# Boundary-limited silicide growth: what changes when the lattice also conducts

We derive growth exponents for a layer fed by grain-boundary diffusion, assuming that the grain interiors carry no flux. We then drop that assumption and evaluate the correction for a model of fine-grained Ni₂Si with constant grain size. At each **Predict**, answer before reading on.

## 1. The model

A planar Ni₂Si layer of thickness $x(t)$, with $x(0)=0$, grows at constant temperature $T$ between unlimited supplies of nickel and silicon. The model has five premises.

1. Nickel is the mobile species and has number density $c$ in the layer. Each atom that crosses adds a volume $1/c$, spread evenly over the growing face.
2. The nickel chemical potential $\mu$ is uniform on each face. It falls by a constant $\Delta\mu>0$ from the nickel side, $z=0$, to the silicon side, $z=x$.
3. The grains are square columns that span the layer, with a width $d$ that is the same at every depth. The boundaries are treated as sheets that take up no cross-section. Their width $\delta$ enters through the product $\delta D_b$, where $D_b$ is the boundary diffusivity.
4. The flux density in a grain is $-(cD_l/k_BT)\nabla\mu$, where $D_l$ is the lattice diffusivity. The current per unit length of boundary is $-(c\,\delta D_b/k_BT)\,\partial\mu/\partial z$. Both diffusivities are constants, and $\mu$ has the steady profile for the instantaneous $x$ and $d$.
5. The lattice carries no nickel: $D_l=0$.

We keep premises 1 to 4 throughout and examine premise 5.

## 2. Where the assumption enters

**Predict.** How does the flux per unit area of the layer depend on $d$?

Each column has four sides, each shared with a neighbour, so the boundary length per unit area is $2/d$. A steady current along a boundary requires a constant gradient, $\partial\mu/\partial z=-\Delta\mu/x$. With $g=\Delta\mu/k_BT$, the boundaries deliver the mean flux density

$$J_b=\frac{cg}{x}\,\frac{2\delta D_b}{d}.$$

Premise 5 enters when we equate the total flux density $J$ to $J_b$. Then $\mathrm dx/\mathrm dt=J/c$ becomes

$$\frac{\mathrm dx}{\mathrm dt}=\frac{A}{xd},\qquad A=2g\,\delta D_b. \tag{1}$$

Call its solution $x_0(t)$, and define the growth exponent as $m=\mathrm d\ln x/\mathrm d\ln t$.

**Predict.** What is $m$ for constant $d$, for $d=\beta x$, and for coarsening with $d^n=\kappa t$? Here $\beta$ and $\kappa$ are positive constants and $n>1$.

Separating variables, and writing $p=1-1/n$, gives

$$\begin{aligned}
d\ \text{constant}:&\quad x_0^2=\frac{2At}{d}, & m&=\frac12,\\
d=\beta x:&\quad x_0^3=\frac{3At}{\beta}, & m&=\frac13,\\
d^n=\kappa t:&\quad x_0^2=\frac{2A\,t^{p}}{p\,\kappa^{1/n}}, & m&=\frac12\left(1-\frac1n\right).
\end{aligned}$$

The condition $n>1$ makes the integral of $t^{-1/n}$ converge at $t=0$.

## 3. Dropping the assumption

Now let $D_l>0$.

**Predict.** Does nickel leak sideways from the boundaries into the grains, so that the two paths cannot simply be added?

Try the profile $\mu=\mu(0)-\Delta\mu\,z/x$ in boundaries and grains alike. It takes the prescribed values on both faces and satisfies Laplace's equation in each grain. It has no lateral gradient, so no atoms pass between grain and boundary, and the current along each boundary stays constant. It therefore solves the steady problem, and the two fluxes add.

The grains contribute $J_l=cgD_l/x$, and the growth law becomes

$$\frac{\mathrm dx}{\mathrm dt}=\frac1x\left(\frac Ad+B\right)=\frac{A}{xd}\,(1+\varepsilon),\qquad B=gD_l, \tag{2}$$

where

$$\varepsilon=\frac{J_l}{J_b}=\frac{Bd}{A}=\frac{D_l\,d}{2\delta D_b}. \tag{3}$$

The driving force cancels from this ratio. The two paths carry equal fluxes at the grain size $d_*=2\delta D_b/D_l$, so $\varepsilon=d/d_*$.

## 4. The correction at constant grain size

**Predict.** Does the lattice path change the exponent, the prefactor, or both?

For constant $d$, the ratio $\varepsilon$ is constant too. Equation (2) integrates to

$$x^2=2\left(\frac Ad+B\right)t,\qquad \frac{x}{x_0}=\sqrt{1+\varepsilon}=1+\frac{\varepsilon}{2}+O(\varepsilon^2). \tag{4}$$

The prefactor rises, while $m=1/2$ for every $\varepsilon$. **The first correction is a relative increase in thickness of $\varepsilon/2$.** By Taylor's theorem, this term overestimates the full increase by less than $\varepsilon^2/8$.

An exponent of $1/2$ therefore cannot establish premise 5. The temperature dependence does respond to the lattice path. Take

$$D_b=D_0e^{-Q_b/k_BT},\qquad D_l=D_0e^{-Q_l/k_BT},$$

with a common prefactor $D_0$ and with $\Delta\mu$, $\delta$ and $d$ independent of temperature. The parabolic constant is $K=x^2/2t=g\,(2\delta D_b/d+D_l)$. Multiplying it by $T$ removes the temperature dependence of $g$, and differentiation gives the apparent activation energy

$$Q=-\frac{\mathrm d\ln(TK)}{\mathrm d(1/k_BT)}=Q_b+(Q_l-Q_b)\,\frac{\varepsilon}{1+\varepsilon}. \tag{5}$$

This is the mean of $Q_b$ and $Q_l$, weighted by the shares of the flux that the two paths carry.

## 5. The correction when the grains grow

**Predict.** If $d$ increases with time, in which direction does the exponent move?

By equation (3), $\varepsilon$ now grows with $d$. The lattice path adds more and more to the boundary flux, so we expect $m$ to rise.

For $d^n=\kappa t$, integrating equation (2) gives $x^2=x_0^2+2Bt=x_0^2(1+p\varepsilon)$, with $\varepsilon$ taken at time $t$. Since $\varepsilon\propto t^{1/n}$,

$$\frac{x}{x_0}=1+\frac{p\varepsilon}{2}+O(\varepsilon^2),\qquad m=\frac p2\,\frac{1+\varepsilon}{1+p\varepsilon}=\frac p2+\frac{p\varepsilon}{2n}+O(\varepsilon^2).$$

For $d=\beta x$ we have $\varepsilon=B\beta x/A$, and we integrate for the time instead:

$$t=\frac{\beta x^3}{A}H(\varepsilon),\qquad H(\varepsilon)=\int_0^1\frac{u^2\,\mathrm du}{1+\varepsilon u}=\frac{\varepsilon^2/2-\varepsilon+\ln(1+\varepsilon)}{\varepsilon^3}.$$

Expanding the integrand gives $H=1/3-\varepsilon/4+O(\varepsilon^2)$. At equal times $x/x_0=(3H)^{-1/3}$, and equation (2) gives $m=(1+\varepsilon)H$. Hence

$$\frac{x}{x_0}=1+\frac{\varepsilon}{4}+O(\varepsilon^2),\qquad m=\frac13+\frac{\varepsilon}{12}+O(\varepsilon^2).$$

Both exponents rise at first order, because in both cases $\varepsilon$ changes during growth.

## 6. The size of the correction in fine-grained Ni₂Si

Return to constant grain size. The following parameters are all assumed, so the results describe the model layer and are not measured properties of Ni₂Si:

- grain size $d$ = 20 nm and boundary width $\delta$ = 0.5 nm;
- prefactor $D_0$ = 1 cm²/s;
- activation energies $Q_b$ = 1.5 eV and $Q_l$ = 2.0 eV;
- chemical potential drop $\Delta\mu$ = 0.3 eV.

Anneal for 600 s at 600 K.

**Predict.** The geometric factor $d/2\delta$ is 20 and favours the lattice. The ratio $D_l/D_b$ is 6.31 × 10⁻⁵ and favours the boundaries. Does the thickness correction reach 1 percent?

It does not. The product of the two factors is $\varepsilon$ = 0.00126. Boundary transport alone gives $x_0$ = 93.6 nm. The first correction adds 0.0631 percent, or 0.0591 nm, and the error from stopping at first order is less than 2.0 × 10⁻⁷ of $x_0$.

Equations (3) to (5) give the following values at three temperatures. None depends on the annealing time.

| $T$ (K) | $\varepsilon$ | $x/x_0-1$ (percent) | $Q-Q_b$ (meV) |
|---|---|---|---|
| 500 | 1.82 × 10⁻⁴ | 0.00912 | 0.0912 |
| 600 | 0.00126 | 0.0631 | 0.630 |
| 700 | 0.00503 | 0.251 | 2.50 |

**Predict.** Which changes to the model would make the correction larger?

With the chosen diffusivities, equation (3) reads

$$\varepsilon=\frac{d}{2\delta}\exp\left(-\frac{Q_l-Q_b}{k_BT}\right).$$

It is linear in the grain size and exponential in the difference of the activation energies. At 600 K the thickness correction reaches 1 percent for a grain size of 318 nm, and the two paths carry equal fluxes at $d_*$ = 15.8 μm. Keeping the original grain size but assuming a smaller difference, $Q_l-Q_b$ = 0.3 eV, raises the correction from 0.0631 to 2.98 percent. In each of these cases the grain size is constant in time, so the growth exponent remains $1/2$.

The thickness correction $x/x_0-1$ from equation (4) is plotted against the grain size for both values of $Q_l-Q_b$, at $T$ = 600 K and $\delta$ = 0.5 nm. It follows the first-order term $\varepsilon/2$ for $d\ll d_*$ and falls visibly below it as $d$ approaches and passes $d_*$, where the lattice takes over. Lowering $Q_l-Q_b$ from 0.5 eV to 0.3 eV shifts the whole curve to smaller grains, so that it reaches 1 percent at 6.65 nm instead of 318 nm.

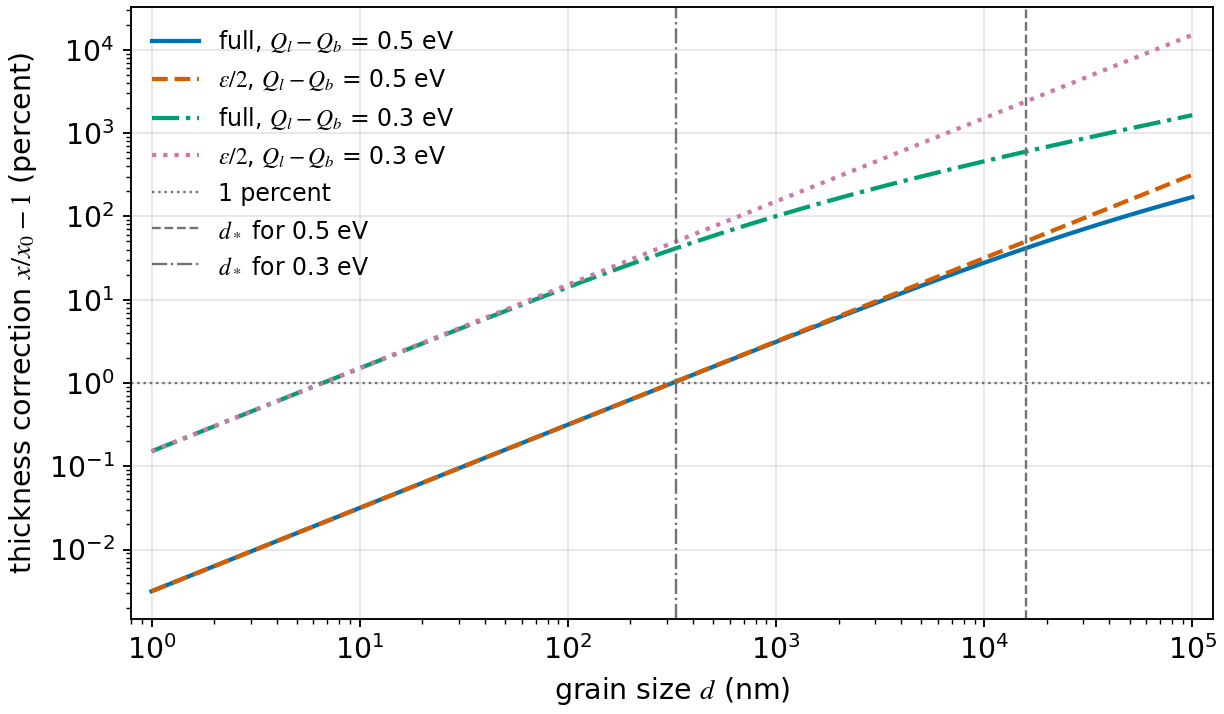

